\section{Slot-width cancellation in a silicon-organic phase shifter}

With the length, the optical interaction factor $\Gamma$ and all other parameters held fixed, a narrower slot lowers the drive voltage of the model silicon-organic phase shifter treated here and, in the same proportion, its RC bandwidth. The slot width $w$ therefore drops out of the ratio of bandwidth to voltage-length product:
\begin{equation}
\frac{f_{RC}}{V_\pi L}=\frac{n^3 r\,\Gamma\, t}{4\pi\rho\, d\,\varepsilon\, h\,\lambda}.
\label{eq:result}
\end{equation}
This page derives the ratio for one phase shifter and evaluates it for a 120 nm slot.

\subsection{Geometry, premises and conventions}

Light travels along $z$. Two silicon rails face each other across a slot of width $w$ (along $x$), height $h$ (along $y$) and length $L$ (along $z$). An electro-optic organic material fills the slot. Each rail is joined to its metal electrode by a doped silicon slab of resistivity $\rho$, length $d$ along $x$ and thickness $t$ along $y$.

\begin{enumerate}
\item The slabs are uniform ohmic conductors. Rails and electrodes are equipotentials, and an ideal voltage source drives the electrodes uniformly along $z$.
\item The slot is a parallel-plate capacitor without fringe field. Its modulating field is $V_s/w$ along $x$ inside the slot and zero outside, where $V_s$ is the voltage between the rails.
\item $\varepsilon=\varepsilon_r\varepsilon_0$ is the absolute permittivity of the organic material along $x$ at the modulation frequency.
\item The organic material is poled along $x$. Its refractive index for light polarised along $x$ is $n$, and its Pockels coefficient for optical and modulating fields along $x$ is $r>0$. Index changes for the other optical field components are set to zero.
\item The waveguide is lossless and non-magnetic, with a real symmetric permittivity tensor. The index change is treated to first order.
\end{enumerate}

Harmonic fields vary as $e^{-i\omega t'}$, with $t'$ the time. The vacuum wavelength of the light is $\lambda=2\pi c/\omega$. The voltage $V_\pi$ is the static voltage that shifts the optical phase of this one phase shifter by $\pi$.

\subsection{Step 1: the RC bandwidth}

Current crosses each slab along $x$, over the distance $d$ and through the cross-section $tL$. One slab has the resistance $\rho d/(tL)$. The current passes through both slabs in series, so
\begin{equation}
R=\frac{2\rho d}{tL}.
\end{equation}
The facing rail walls have the area $hL$ and the separation $w$, which gives
\begin{equation}
C=\frac{\varepsilon hL}{w}.
\end{equation}

At modulation frequency $f$ the capacitor current is $I=-2\pi i f C V_s$. Kirchhoff's voltage law, $V=V_s+RI$, then yields
\begin{equation}
\frac{V_s}{V}=\frac{1}{1-2\pi i f RC},
\qquad
\left|\frac{V_s}{V}\right|=\frac{1}{\sqrt{1+(2\pi fRC)^2}}.
\end{equation}
Define $f_{RC}$ as the frequency at which this magnitude equals $1/\sqrt2$. The condition is $2\pi f_{RC}RC=1$, hence
\begin{equation}
f_{RC}=\frac{1}{2\pi RC}=\frac{t\,w}{4\pi\rho\,d\,\varepsilon\,h}.
\label{eq:frc}
\end{equation}
The length has cancelled, because $R\propto1/L$ and $C\propto L$. The width remains: a wider slot has a smaller capacitance and a higher bandwidth.

\subsection{Step 2: the index change in the slot}

For a static voltage no current flows, so $V_s=V$ and the slot field is $V/w$. The Pockels effect changes the inverse square of the index by
\begin{equation}
\Delta\!\left(\frac{1}{n^2}\right)=r\,\frac{V}{w}.
\end{equation}
To first order the left side is $-2\,\Delta n/n^3$. Therefore
\begin{equation}
\Delta n=-\frac{n^3 r}{2}\,\frac{V}{w}.
\label{eq:dn}
\end{equation}
The corresponding change of the optical permittivity is $\Delta\epsilon_{xx}=2\varepsilon_0 n\,\Delta n$ inside the slot and zero elsewhere.

\subsection{Step 3: from the index change to the mode}

Let $(\mathbf E,\mathbf H)$ be the guided mode without voltage, with propagation constant $\beta$. Let $(\mathbf E',\mathbf H')$ be the mode with voltage, with propagation constant $\beta'$. Each obeys Maxwell's equations
\begin{equation}
\nabla\times\mathbf E=i\omega\mu_0\mathbf H,\qquad
\nabla\times\mathbf H=-i\omega\boldsymbol\epsilon\,\mathbf E
\end{equation}
with its own optical permittivity tensor $\boldsymbol\epsilon$. Use $\nabla\cdot(\mathbf a\times\mathbf b)=\mathbf b\cdot\nabla\times\mathbf a-\mathbf a\cdot\nabla\times\mathbf b$ on two mixed products. The magnetic terms cancel, and the symmetry of the tensor leaves
\begin{equation}
\nabla\cdot\left(\mathbf E^*\times\mathbf H'+\mathbf E'\times\mathbf H^*\right)
=i\omega\,\mathbf E^*\cdot\Delta\boldsymbol\epsilon\,\mathbf E'.
\end{equation}

Integrate over the cross-section. The transverse part of the divergence gives zero, since guided fields vanish far from the core and the tangential fields are continuous at the interfaces. The products vary along $z$ as $e^{i(\beta'-\beta)z}$, so the $z$ derivative gives a factor $i(\beta'-\beta)$:
\begin{equation}
(\beta'-\beta)\int\left(\mathbf E^*\times\mathbf H'+\mathbf E'\times\mathbf H^*\right)\cdot\hat{\mathbf z}\,dA
=\omega\int\mathbf E^*\cdot\Delta\boldsymbol\epsilon\,\mathbf E'\,dA.
\end{equation}
The right side already contains the small quantity $\Delta\boldsymbol\epsilon$. To first order the primed fields may therefore be replaced by the unprimed ones in both integrals. With $\mathbf E^*\times\mathbf H+\mathbf E\times\mathbf H^*=2\,\mathrm{Re}(\mathbf E\times\mathbf H^*)$ and the permittivity change from Step 2,
\begin{equation}
\Delta\beta=\frac{2\pi}{\lambda}\,\Gamma\,\Delta n,
\qquad
\Gamma=\frac{c\,\varepsilon_0\,n\displaystyle\int_{\rm slot}|E_x|^2\,dA}
{\displaystyle\int\mathrm{Re}(\mathbf E\times\mathbf H^*)\cdot\hat{\mathbf z}\,dA}.
\label{eq:gamma}
\end{equation}
This defines the interaction factor $\Gamma$, called the overlap for short. The numerator covers the slot, and the denominator covers the whole cross-section.

\subsection{Step 4: the voltage-length product}

The magnitude of the phase shift after the length $L$ follows from \eqref{eq:dn} and \eqref{eq:gamma}:
\begin{equation}
|\Delta\phi|=|\Delta\beta|L
=\frac{2\pi}{\lambda}\,\Gamma\,\frac{n^3r}{2}\,\frac{V}{w}\,L
=\frac{\pi n^3r\,\Gamma\,VL}{\lambda w}.
\end{equation}
Setting it equal to $\pi$ at $V=V_\pi$ gives
\begin{equation}
V_\pi L=\frac{\lambda\,w}{n^3r\,\Gamma}.
\label{eq:vpil}
\end{equation}
At fixed $\Gamma$ a wider slot needs a proportionally larger voltage, because the field is $V/w$.

\subsection{Step 5: the ratio}

Divide \eqref{eq:frc} by \eqref{eq:vpil}:
\begin{equation}
\frac{f_{RC}}{V_\pi L}
=\frac{t\,w}{4\pi\rho\,d\,\varepsilon\,h}\;\frac{n^3r\,\Gamma}{\lambda\,w}
=\frac{n^3r\,\Gamma\,t}{4\pi\rho\,d\,\varepsilon\,h\,\lambda}.
\end{equation}
This is \eqref{eq:result}. One factor $w$ comes from the capacitance and the other from the modulating field, and they cancel.

The condition on $\Gamma$ matters, because the mode itself depends on the slot width. If $\Gamma$ varies with $w$ while the other parameters stay fixed, taking the logarithm of the ratio and differentiating gives
\begin{equation}
\frac{d\ln\left[f_{RC}/(V_\pi L)\right]}{d\ln w}=\frac{d\ln\Gamma}{d\ln w}.
\end{equation}
The width then acts on the ratio through the overlap. At constant overlap, changing $w$ moves a design along a straight line through the origin in the plane of $V_\pi L$ and $f_{RC}$. Lowering $\rho$ at fixed geometry and fixed optical properties makes that line steeper.

\subsection{Illustration: a 120 nm slot with 70 nm slabs}

Take $w=$ 120 nm and n-doped silicon slabs of thickness $t=$ 70 nm. The remaining parameters are assumed values of a model device:

\begin{center}
\begin{tabular}{lll}
Assumed parameter & Symbol & Value \\
\hline
slab resistivity & $\rho$ & 0.05 $\Omega\,$cm \\
length of each slab & $d$ & 1 $\mu$m \\
slot height & $h$ & 220 nm \\
relative permittivity in the slot & $\varepsilon_r$ & 5 \\
refractive index in the slot & $n$ & 1.8 \\
Pockels coefficient & $r$ & 0.1 nm/V \\
interaction factor & $\Gamma$ & 0.2 \\
vacuum wavelength & $\lambda$ & 1550 nm \\
phase-shifter length & $L$ & 1 mm
\end{tabular}
\end{center}

The two slabs in series have $R=$ 14.3 $\Omega$, and the time constant is $RC=$ 1.16 ps. Equations \eqref{eq:frc} and \eqref{eq:vpil} give
\begin{equation}
f_{RC}=137\ \mathrm{GHz},
\qquad
V_\pi L=1.59\ \mathrm{V\,mm}.
\end{equation}
At the assumed length, $V_\pi=$ 1.59 V. The ratio is
\begin{equation}
\frac{f_{RC}}{V_\pi L}=86.1\ \mathrm{GHz/(V\,mm)}.
\end{equation}

Now double the slot width to 240 nm and keep $\Gamma$ and all other parameters. The bandwidth becomes 275 GHz and the voltage-length product 3.19 V\,mm. Their ratio is again 86.1 GHz/(V\,mm).

The plot below shows $f_{RC}$ against $V_\pi L$ as the slot width varies, for three slab resistivities, with $\Gamma$ and all other parameters fixed at the values above. The two marked designs, with $w=$ 120 nm and 240 nm, lie on the same straight line through the origin. Changing the width only moves a design along its line, whereas halving the resistivity doubles the slope.

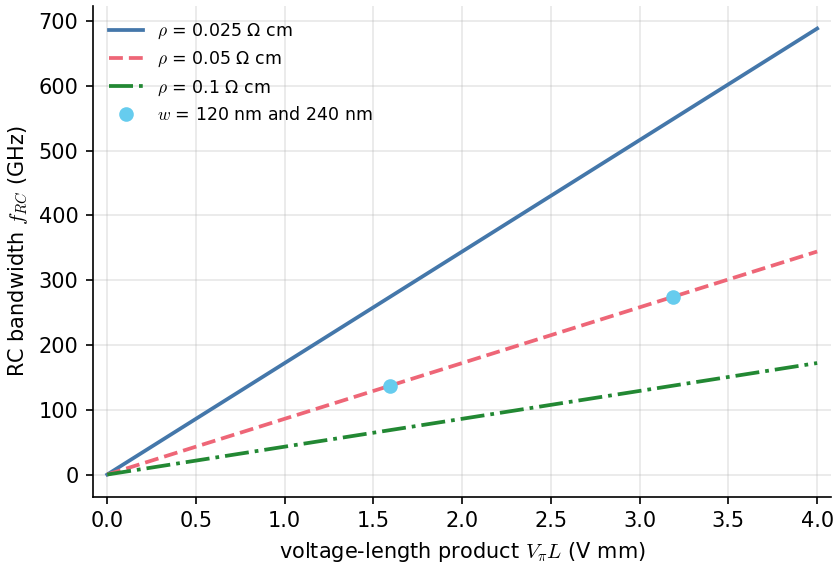

